# Rotational level crossing: crossing J, trace invariance and perturber constants

## Model and conventions

Consider one vibrational level of a $^1\Sigma^+$ state and one of a $^3\Pi$ state of a diatomic molecule, the pairing written $A\,^1\Sigma^+ \sim a\,^3\Pi$ for BaO. Energies are term values in cm⁻¹. We write $x=J(J+1)$ and treat $x$ as continuous when differentiating. There are three premises.

1. **Two levels.** In Hund's case (a) the spin–orbit operator conserves $J$, parity and $\Omega$. The $^1\Sigma^+$ state $|1\rangle$ has $\Omega=0$ and parity $(-1)^J$, which makes it an $e$ level. Its partner $|2\rangle$ is therefore the $e$ level of $^3\Pi_0$ with the same $J$. The two states are orthonormal. Couplings to the $\Omega=1,2$ components and to other vibrational levels are left out.
2. **Linear diagonal energies.** The unperturbed energies are $E_i=T_i+B_ix$, with $B_1\neq B_2$. Terms independent of $J$ are absorbed in $T_i$, and centrifugal distortion is left out.
3. **Constant coupling.** The radial wavefunctions are taken as independent of $J$, so the spin–orbit element is a constant, taken as nonzero. Phases are chosen so that $H_{12}=H_{21}=\xi>0$.

The Hamiltonian at each $J$ is then

$$H(x)=\begin{pmatrix}T_1+B_1x & \xi\\ \xi & T_2+B_2x\end{pmatrix},$$

with eigenvalues $E_+>E_-$. We abbreviate

$$b=B_1-B_2,\qquad \Delta=E_1-E_2=T_1-T_2+bx,\qquad g=E_+-E_-.$$

## The result

The unperturbed levels cross at

$$x_c=\frac{T_2-T_1}{B_1-B_2},\qquad J_c=\frac{\sqrt{1+4x_c}-1}{2}. \tag{1}$$

Here $J_c$ is the non-negative root of $J(J+1)=x_c$. It exists for $x_c\ge 0$ and need not be an integer. The perturbed levels obey

$$E_++E_-=T_1+T_2+(B_1+B_2)x, \tag{2}$$

$$(E_+-E_-)^2=\left[T_1-T_2+(B_1-B_2)x\right]^2+4\xi^2, \tag{3}$$

$$\frac{dE_+}{dx}=B_1\cos^2\theta+B_2\sin^2\theta, \tag{4}$$

where $\cos^2\theta=|\langle 1|+\rangle|^2$ is the singlet fraction of the upper level.

## Route A: rotating the basis

This route constructs the eigenvectors and obtains the energies as expectation values.

**Step 1: rotate.** For any real $\theta$ the states

$$|+\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad |-\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle$$

are orthonormal. With $\bar E=(E_1+E_2)/2$ and the double-angle formulas, the matrix elements of $H$ become

$$\langle\pm|H|\pm\rangle=\bar E\pm\left(\frac{\Delta}{2}\cos2\theta+\xi\sin2\theta\right),$$

$$\langle-|H|+\rangle=-\frac{\Delta}{2}\sin2\theta+\xi\cos2\theta .$$

**Step 2: remove the off-diagonal element.** It vanishes for

$$\cos2\theta=\frac{\Delta}{\sqrt{\Delta^2+4\xi^2}},\qquad \sin2\theta=\frac{2\xi}{\sqrt{\Delta^2+4\xi^2}}. \tag{5}$$

Since $\xi>0$, this fixes one angle in $0<\theta<\pi/2$, and that angle varies smoothly with $x$.

**Step 3: read off the energies.** Inserting (5) in the diagonal elements gives

$$E_\pm=\bar E\pm\frac{\Delta^2/2+2\xi^2}{\sqrt{\Delta^2+4\xi^2}}=\bar E\pm\frac12\sqrt{\Delta^2+4\xi^2}. \tag{6}$$

The state $|+\rangle$ is thus the upper level. Adding the two energies cancels the square root and leaves $2\bar E$, which is (2). Subtracting them and squaring gives (3).

**Step 4: locate the crossing.** The two basis states are equally mixed at $\theta=\pi/4$. By (5) this means $\Delta=0$, and solving $T_1-T_2+bx=0$ gives (1). Hence $\Delta=b(x-x_c)$. For $b>0$ the upper level is mostly triplet below $x_c$ and mostly singlet above it.

**Step 5: differentiate.** From $E_+=\langle+|H|+\rangle$ and $H|+\rangle=E_+|+\rangle$,

$$\frac{dE_+}{dx}=\Big\langle+\Big|\frac{dH}{dx}\Big|+\Big\rangle+E_+\frac{d}{dx}\langle+|+\rangle .$$

The last term vanishes because the norm is fixed; this is the Hellmann–Feynman theorem. For constant $\xi$ the matrix $dH/dx$ is diagonal with entries $B_1$ and $B_2$. Its expectation value in $|+\rangle$ is $B_1\cos^2\theta+B_2\sin^2\theta$, which is (4). The same step for $|-\rangle$ gives $dE_-/dx=B_1\sin^2\theta+B_2\cos^2\theta$.

## Route B: poles and residues of the resolvent

This route constructs no eigenvector and does not solve the secular equation. It uses the function $G(z)=\langle1|(z-H)^{-1}|1\rangle$ of a complex energy $z$.

**Step 1: eliminate the perturber.** Let $(u_1,u_2)$ be the first column of $(z-H)^{-1}$, so that $G=u_1$. Its components satisfy

$$(z-E_1)u_1-H_{12}u_2=1,\qquad -H_{21}u_1+(z-E_2)u_2=0 .$$

The second equation gives $u_2=H_{21}u_1/(z-E_2)$. Substituting in the first, with $w=H_{12}H_{21}=\xi^2$, yields

$$G(z)=\frac{z-E_2}{P(z)},\qquad P(z)=(z-E_1)(z-E_2)-w .$$

**Step 2: identify the poles.** The polynomial $P$ equals $-w<0$ at both $E_1$ and $E_2$, and it is positive for large real $|z|$. It therefore has one real zero above both unperturbed energies and one below both. Neither is cancelled by the numerator of $G$. Since $P=\det(z-H)$, these two simple poles are $E_+$ and $E_-$.

**Step 3: compare coefficients.** Writing $P=(z-E_+)(z-E_-)$ and matching powers of $z$ gives

$$E_++E_-=E_1+E_2,\qquad E_+E_-=E_1E_2-w .$$

The first relation is the invariance of the trace, equation (2). Together they give

$$g^2=(E_++E_-)^2-4E_+E_-=(E_1-E_2)^2+4w,$$

which is (3).

**Step 4: take the residues.** In partial fractions,

$$G(z)=\frac{Z_+}{z-E_+}+\frac{Z_-}{z-E_-},\qquad Z_+=\frac{E_+-E_2}{g},\qquad Z_-=\frac{E_2-E_-}{g}.$$

By the spectral theorem for a Hermitian matrix, $Z_\pm=|\langle1|\pm\rangle|^2$. The residues add to 1, so $Z_+=\cos^2\theta$ and $Z_-=\sin^2\theta$. The trace relation gives

$$Z_+-Z_-=\frac{E_++E_--2E_2}{g}=\frac{\Delta}{g}.$$

The poles carry equal weight where $\Delta=0$, which gives (1). By (3) this is also the point of closest approach, with $g=2\xi$.

**Step 5: follow a pole.** The equation $(E_+-E_1)(E_+-E_2)=w$ holds at every $x$. Differentiating it at constant $w$, with a prime for $d/dx$, gives

$$(E_+'-B_1)(E_+-E_2)+(E_+'-B_2)(E_+-E_1)=0 .$$

The trace relation turns $E_+-E_1$ into $E_2-E_-$. Division by $g$ then leaves

$$(E_+'-B_1)Z_++(E_+'-B_2)Z_-=0,$$

so $E_+'=B_1Z_++B_2Z_-$, which is (4). The weight $Z_+=(1+\Delta/g)/2$ agrees with the $\cos^2\theta$ that follows from (5).

## Recovering the perturber constants

Suppose both term values are known at three or more values of $J$. By (2) and (3) their sum is linear in $x$ and their squared difference is quadratic:

$$E_++E_-=s_0+s_1x,\qquad g^2=d_0+d_1x+d_2x^2 .$$

Matching to $g^2=b^2(x-x_c)^2+4\xi^2$ gives

$$b=\pm\sqrt{d_2},\qquad x_c=-\frac{d_1}{2d_2},\qquad \xi=\frac12\sqrt{d_0-d_2x_c^2}. \tag{7}$$

With $s_0=T_1+T_2$, $s_1=B_1+B_2$ and $T_2-T_1=bx_c$, it follows that

$$B_{1,2}=\frac{s_1\pm b}{2},\qquad T_{1,2}=\frac{s_0\mp bx_c}{2}, \tag{8}$$

where the upper signs belong to state 1. Reversing the sign of $b$ exchanges $(T_1,B_1)$ with $(T_2,B_2)$. Deciding which pair belongs to the singlet therefore takes information beyond these energies.

### A model crossing

Take the assumed parameters $T_1$ = 100 cm⁻¹ and $T_2$ = 160 cm⁻¹ (from an arbitrary origin), $B_1$ = 0.25 cm⁻¹, $B_2$ = 0.21 cm⁻¹ and $\xi$ = 3 cm⁻¹. The numbers that follow describe this model and are not constants of BaO.

Equation (1) gives $x_c$ = 1500 and $J_c$ = 38.23. Equations (4) to (6) give the table, with energies and slopes in cm⁻¹.

| $J$ | $E_+$ | $E_-$ | $g$ | $\cos^2\theta$ | $dE_+/dx$ |
|---|---|---|---|---|---|
| 30 | 355.69 | 332.11 | 23.58 | 0.016 | 0.2107 |
| 36 | 440.86 | 431.86 | 9.01 | 0.127 | 0.2151 |
| 38 | 473.88 | 467.84 | 6.04 | 0.440 | 0.2276 |
| 40 | 511.30 | 503.10 | 8.21 | 0.841 | 0.2436 |
| 46 | 640.84 | 613.68 | 27.15 | 0.988 | 0.2495 |

The slope of the upper level rises from near $B_2$ to near $B_1$ as its singlet fraction grows.

Compared with the unperturbed energies $E_1$ and $E_2$, which cross at $J_c$ = 38.23, the perturbed levels $E_\pm$ repel each other and come no closer than $2\xi$ = 6 cm⁻¹. The figure shows all four for the model parameters, measured from their common mean $\bar E$, with $J$ treated as continuous. The upper level lies near the triplet line well below $J_c$ and near the singlet line well above it, while the lower level does the reverse.

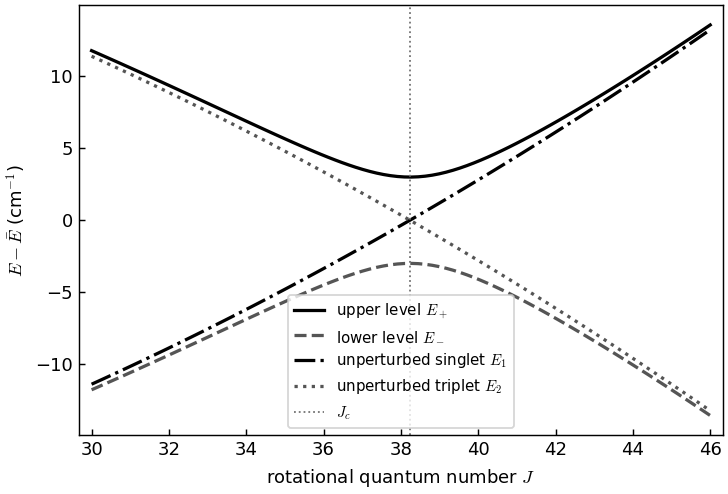

The unrounded energies of the first, middle and last rows give $s_0$ = 260.0 cm⁻¹, $s_1$ = 0.460 cm⁻¹, $d_0$ = 3636 cm⁻², $d_1$ = −4.80 cm⁻² and $d_2$ = 0.00160 cm⁻². With $b>0$, equations (7) and (8) return the assumed perturber: $T_2$ = 160 cm⁻¹, $B_2$ = 0.210 cm⁻¹ and $\xi$ = 3 cm⁻¹.

## What each route assumes

**Both routes** use premise 1 for the trace. If a third level is coupled in, the invariant is the sum of three eigenvalues, and $E_++E_-$ departs from (2) by minus the shift of the third level. Both use premise 2 to make the sum and $\Delta$ linear in $x$.

**Route A** assumes a real symmetric matrix in an orthonormal basis, so that a real rotation diagonalises it. It uses $\xi\neq0$ to make $\theta$ smooth through the crossing. Constancy of $\xi$ enters at step 5. For a coupling $\xi(x)$, the off-diagonal entries of $dH/dx$ add $\xi'\sin2\theta$ to (4).

**Route B** takes the coupling through the product $w=H_{12}H_{21}$, and its comparison of coefficients holds for any two-by-two matrix. It uses Hermiticity to make the poles real and to read the residues as probabilities. Steps 4 and 5 need distinct poles. Constancy of $w$ enters at step 4, in placing the closest approach at $x_c$, and at step 5, where a variable coupling adds $w'/g$ to the slope. This equals the extra term of route A, since $w'=2\xi\xi'$ and $\sin2\theta=2\xi/g$.

**A decaying perturber separates the routes.** Model predissociation by replacing $E_2$ with $E_2-i\Gamma/2$, where $\Gamma>0$ is a constant width. The off-diagonal element in route A acquires the imaginary part $-(\Gamma/4)\sin2\theta$, and no real angle cancels its real and imaginary parts together. Step 3 of route B still applies. The real parts of the poles obey (2), their widths add to $\Gamma$, and at $x_c$

$$(E_+-E_-)^2=4\xi^2-\frac{\Gamma^2}{4}.$$

The real parts are split at $x_c$ for $\Gamma<4\xi$ and coincide there for $\Gamma\ge4\xi$.

**Constant coupling is a premise that a good fit does not prove.** Equations (2) and (3) hold at each $x$ even when $\xi$ varies, but (7) needs constant $\xi$. For $\xi=\beta\sqrt{x}$ with constant $\beta$, completing the square gives

$$g^2=b^2\left(x-x_c+\frac{2\beta^2}{b^2}\right)^2+4\left(\beta^2x_c-\frac{\beta^4}{b^2}\right).$$

When the last bracket is positive, the same energies are reproduced by a constant coupling whose square equals that bracket, with an apparent crossing at $x_c-2\beta^2/b^2$.